# Exponential cost decline from Wright learning: a two-mode model for SiC power devices

## What I count, and what I assume

I consider a model line of SiC power devices, all rated under the same voltage and temperature conditions, so that their current ratings can be added. Output is the sum of the rated currents shipped. I write $N(t)$ for cumulative output in megaamperes (MA), $q(t)=dN/dt$ for the shipping rate in MA per year, and $C$ for the cost of the next ampere in cents of constant purchasing power. Time $t$ is in years, and a subscript 0 marks the value at $t=0$.

The learning premise is Wright's law,

$$C=C_0\left(\frac{N}{N_0}\right)^{-b},\qquad b>0 .$$

The growth premise of the general statement is

$$N(t)=N_0e^{gt},\qquad g>0 .$$

It concerns *cumulative* output. A shipping plan specifies $q$ instead, so I want a model in which $N_0$ and $q_0$ can be chosen separately. That model will show when the growth premise follows from a plan and what replaces it otherwise.

## The general statement

Substituting the growth premise into Wright's law gives

$$C(t)=C_0\left(e^{gt}\right)^{-b}=C_0e^{-bgt}.$$

Three consequences follow.

1. The relative rate of decline, $-d\ln C/dt$, is the constant $bg$.
2. The halving time solves $e^{-bgT_{1/2}}=1/2$, hence
$$T_{1/2}=\frac{\ln 2}{bg}.$$
3. When $N$ doubles, $C$ is multiplied by $2^{-b}$. This step uses Wright's law alone and needs no growth premise.

The doubling time of $N$ is $T_2=\ln2/g$, so $T_{1/2}=T_2/b$. One halving of cost takes $1/b$ doublings of cumulative output.

For the numbers I take an assumed cost ratio of 0.8 per doubling and an assumed growth rate $g$ of 0.3 per year. Then $b=-\log_2(\text{ratio})$ is 0.322, and the model gives:

- a decline rate $bg$ of 0.0966 per year;
- a doubling time of 2.31 years for cumulative output;
- a halving time of 7.18 years for cost, which is 3.11 doublings.

## The smallest model with a free start

The single equation $dN/dt=gN$ has one mode and reproduces the growth premise, but it ties the shipping rate to the stock through $q_0=gN_0$. Two independent starting values need two modes. I therefore let the shipping rate grow exponentially and let cumulative output collect it:

$$\frac{d}{dt}\begin{pmatrix}N\\ q\end{pmatrix}
=\begin{pmatrix}0&1\\0&g\end{pmatrix}\begin{pmatrix}N\\ q\end{pmatrix}.$$

The matrix is triangular, so its eigenvalues are the diagonal entries 0 and $g$. The eigenvectors are $(1,0)^T$ and $(1,g)^T$. The first mode is a constant in $N$ with no shipments. The second is a stock and a shipping rate that grow together.

The matrix exponential is

$$e^{At}=\begin{pmatrix}1&(e^{gt}-1)/g\\0&e^{gt}\end{pmatrix}.$$

Its first row gives

$$N(t)=N_0+\frac{q_0}{g}\left(e^{gt}-1\right)=\delta+\frac{q_0}{g}e^{gt},\qquad \delta=N_0-\frac{q_0}{g}.$$

Here $\delta$ is the amplitude of the constant mode. It may have either sign, since it is the difference between the actual stock and the stock $q_0/g$ that belongs to the growing mode.

### When is the growth premise met?

A positive function $N$ is a pure exponential, with whatever rate, if and only if $\ln N$ is linear in time. This is the condition $N\ddot N-\dot N^2=0$. In the model,

$$N\ddot N-\dot N^2=g\,q_0\,\delta\,e^{gt}.$$

With $g>0$ and $q_0>0$ this vanishes if and only if $\delta=0$, that is,

$$q_0=gN_0 .$$

I call this a matched start. It has a direct reading. If shipments had followed the same exponential through the entire past, the stock at $t=0$ would be

$$\int_0^\infty q_0e^{-gu}\,du=\frac{q_0}{g},$$

which is the matched value. An exponential shipping plan therefore gives exponential cumulative output when the stock agrees with this extrapolated past, and otherwise it does not.

## Closed form for the cost

One dimensionless number describes the start:

$$s=\frac{gN_0}{q_0}>0 .$$

A matched start has $s=1$. A line with $s>1$ has more stock than its present shipping rate implies, and a line with $s<1$ has less. In terms of $s$,

$$\frac{C(t)}{C_0}=\left[1+\frac{e^{gt}-1}{s}\right]^{-b}.$$

At $s=1$ the bracket is $e^{gt}$, and the general statement returns without approximation.

**Decline rate.** Taking the logarithm and differentiating, I find

$$-\frac{d\ln C}{dt}=b\,\frac{q}{N}=bg\,\frac{e^{gt}}{s-1+e^{gt}} .$$

It starts at $bg/s$ and tends to $bg$. A reader who divides the initial decline rate by the growth rate of shipments obtains $b/s$ instead of $b$.

**Halvings.** The cost reaches $C_0/2^m$ when $N/N_0=2^{m/b}$. Solving for the time gives

$$T_m(s)=\frac1g\ln\left[1+s\left(2^{m/b}-1\right)\right].$$

For $s=1$ this is $m\ln2/(bg)$, so the halvings are equally spaced. For other $s$ I set $y=2^{1/b}$ and write the interval as

$$T_{m+1}-T_m=\frac1g\ln\frac{1+s(y^{m+1}-1)}{1+s(y^m-1)} .$$

The fraction differs from $y$ by

$$\frac{(s-1)(y-1)}{1+s(y^m-1)} .$$

Since $y>1$, the intervals are longer than $\ln2/(bg)$ for $s>1$ and shorter for $s<1$. In both cases they tend to $\ln2/(bg)$ as $m$ grows.

**Doubling.** The first doubling of $N$ requires $e^{gt}=1+s$, so it takes $\ln(1+s)/g$. The cost ratio over that doubling is still $2^{-b}$. The start changes the time at which the doubling is complete and leaves the cost ratio alone.

**Late times.** I factor the bracket:

$$\frac{C(t)}{C_0}=s^b e^{-bgt}\left[1+(s-1)e^{-gt}\right]^{-b}.$$

The last factor tends to 1. The remaining exponential can be written as $e^{-bg(t-\Delta)}$ with

$$\Delta=\frac{\ln s}{g}.$$

The start thus leaves a permanent shift in time, and this shift does not depend on $b$. It is a delay for $s>1$ and an advance for $s<1$.

## Three starts in numbers

All three model lines begin with an assumed stock of 60 MA and an assumed cost of 20 cents per ampere. They share $b$ and $g$ from above and differ in shipping rate:

- The **matched** line ships $gN_0$, which is 18 MA per year.
- The **slow** line ships an assumed 6 MA per year, so $s$ is 3 and $\delta$ is 40 MA.
- The **fast** line ships an assumed 36 MA per year, so $s$ is 0.500 and $\delta$ is −60 MA.

The times to successive halvings, in years, are:

| Cost reached | Matched | Slow | Fast |
|---|---|---|---|
| $C_0/2$ | 7.18 | 10.6 | 5.23 |
| $C_0/4$ | 14.4 | 18.0 | 12.1 |
| $C_0/8$ | 21.5 | 25.2 | 19.2 |

On the slow line the second halving takes 7.42 years and the third takes 7.20 years. On the fast line the corresponding intervals are 6.86 and 7.14 years. Both sequences approach the matched interval of 7.18 years, one from above and the other from below.

Only the matched curve is straight from the start when $\log_2(C/C_0)$ is plotted against time, so that each unit down is one halving of cost. The slow curve begins flatter and the fast curve steeper, and both become parallel to the matched one while staying displaced from it in time. All three curves have $g$ fixed at 0.3 per year and the cost ratio at 0.8 per doubling.

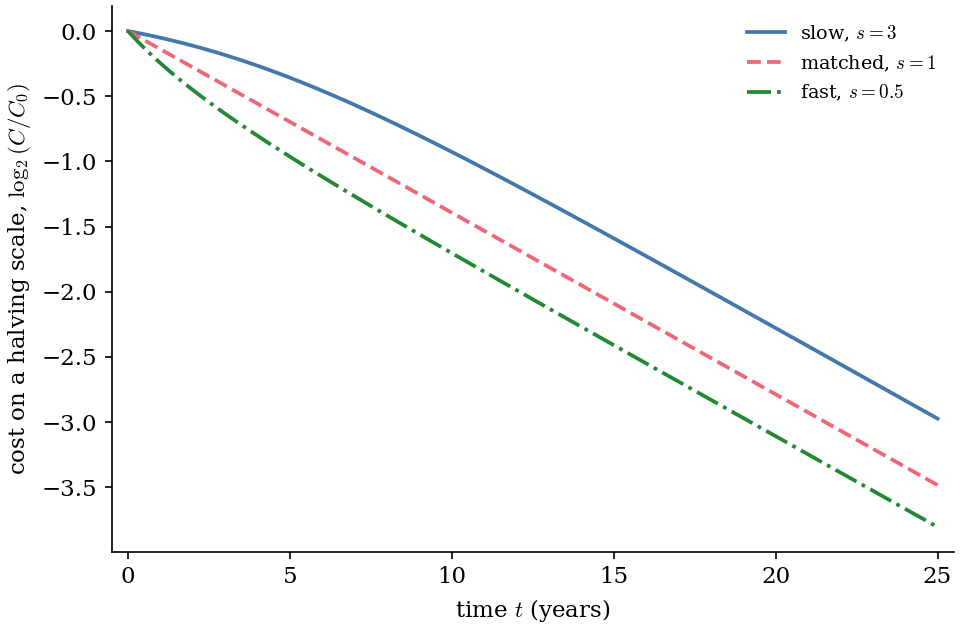

The first doubling of stock on the slow line takes 4.62 years. Because $1+s=4$ there, this is twice the general doubling time. Over this doubling the cost falls from 20 to 16 cents per ampere, the same step as on the matched line.

For a planning horizon of 10 years the costs are:

| Start | Cost in cents per ampere | Late-time shift $\Delta$ in years |
|---|---|---|
| Matched | 7.61 | 0 |
| Slow | 10.5 | 3.66 |
| Fast | 6.14 | −2.31 |

If I inserted the growth rate of shipments into $C_0e^{-bgt}$ for the slow line, I would obtain the matched cost. The model's cost is larger by a factor of 1.38. The error lies in the growth premise, since Wright's law is the same in both calculations.

## Can the data separate learning from calendar time?

Suppose I add a decline that runs with the calendar, at rate $c$, to the learning term:

$$\ln C=k-b\ln\frac{N}{N_0}-ct .$$

With a matched start, $\ln(N/N_0)=gt$, and the right side becomes $k-(bg+c)t$. Cost readings then determine the sum $bg+c$. They cannot determine $b$ and $c$ separately, however many readings I take.

The two-mode model shows what breaks this degeneracy. I take the smallest design that could determine three coefficients: readings at $t=0$, $\tau$ and $2\tau$. Let $L_1$ and $L_2$ be the values of $\ln(N/N_0)$ at the last two times. The design determinant is

$$\det\begin{pmatrix}1&0&0\\1&\tau&L_1\\1&2\tau&L_2\end{pmatrix}=\tau D,\qquad D=L_2-2L_1 .$$

With $x=e^{g\tau}$ and $N_1=N(\tau)$, the closed form of $N$ gives

$$D=\ln\frac{N_0N(2\tau)}{N_1^2}=\ln\left[1+\frac{\delta\,(q_0/g)\,(x-1)^2}{N_1^2}\right].$$

So $D=0$ if and only if $\delta=0$. The condition that makes the exponential law hold is the same condition that makes learning and calendar time inseparable.

For $\delta\neq0$ I eliminate $k$ and $c$ by taking the second difference of the three log costs:

$$b=-\frac{\ln C(2\tau)-2\ln C(\tau)+\ln C(0)}{D}.$$

Let the log costs carry independent errors with a common standard deviation $\sigma$, and let $N$ be known without error. The squared weights in the numerator sum to $1+4+1=6$, hence

$$\sigma_b=\frac{\sqrt6\,\sigma}{|D|}.$$

On the slow line, with an assumed spacing $\tau$ of 3 years and an assumed $\sigma$ of 0.02, $D$ is 0.194 and $\sigma_b$ is 0.252. This is 0.784 times $b$ itself.

Wider spacing helps up to a bound. The ratio $(x-1)/N_1$ rises with $x$, because its derivative with respect to $x$ is $N_0/N_1^2$. Therefore $|D|$ rises with $\tau$, and its limit follows from

$$\lim_{x\to\infty}\frac{N_0N(2\tau)}{N_1^2}=s,\qquad |D|\to|\ln s| .$$

With three equally spaced readings that start at $t=0$, the uncertainty stays above $\sqrt6\,\sigma/|\ln s|$. For the slow line this bound is 0.0446.

## Two conventions that must be kept apart

**Next ampere or average ampere.** Suppose Wright's law is stated for the average cost $\bar C$ of all amperes made so far, $\bar C=\bar C_0(N/N_0)^{-b}$, with $0<b<1$. Total spending is $N\bar C$, and the next ampere costs

$$\frac{d(N\bar C)}{dN}=(1-b)\,\bar C .$$

The two costs differ by a constant factor. They share the exponent, the halving time and the ratio per doubling. With the present $b$ the next ampere costs 0.678 times the average one.

**Per ampere or per device.** Let the rated current of a new device grow as $N^a$, with $N$ still counted in amperes. The cost of a device is its current times the cost per ampere, so it varies as $N^{a-b}$. Each doubling of $N$ multiplies it by $2^{a-b}$. For an assumed $a$ of 0.1 this factor is 0.857, compared with 0.8 per ampere. An exponent fitted to device costs is $b-a$, and $a$ must be added before it is used for cost per ampere.

## Comparison with the general statement

| Quantity | General statement | Two-mode model |
|---|---|---|
| Cumulative output | $N_0e^{gt}$ | $N_0[1+(e^{gt}-1)/s]$ |
| Cost | $C_0e^{-bgt}$ | $C_0[1+(e^{gt}-1)/s]^{-b}$ |
| Decline rate | $bg$ | $bg\,e^{gt}/(s-1+e^{gt})$ |
| First halving | $\ln2/(bg)$ | $\ln[1+s(2^{1/b}-1)]/g$ |
| Ratio per doubling of $N$ | $2^{-b}$ | $2^{-b}$ |

The columns coincide at $s=1$. For every other positive $s$ the ratio per doubling survives unchanged, the decline rate is recovered at late times, and the cost curve keeps the time shift $\ln s/g$. These results use Wright's law with constant $b$ and shipments that grow at constant $g$.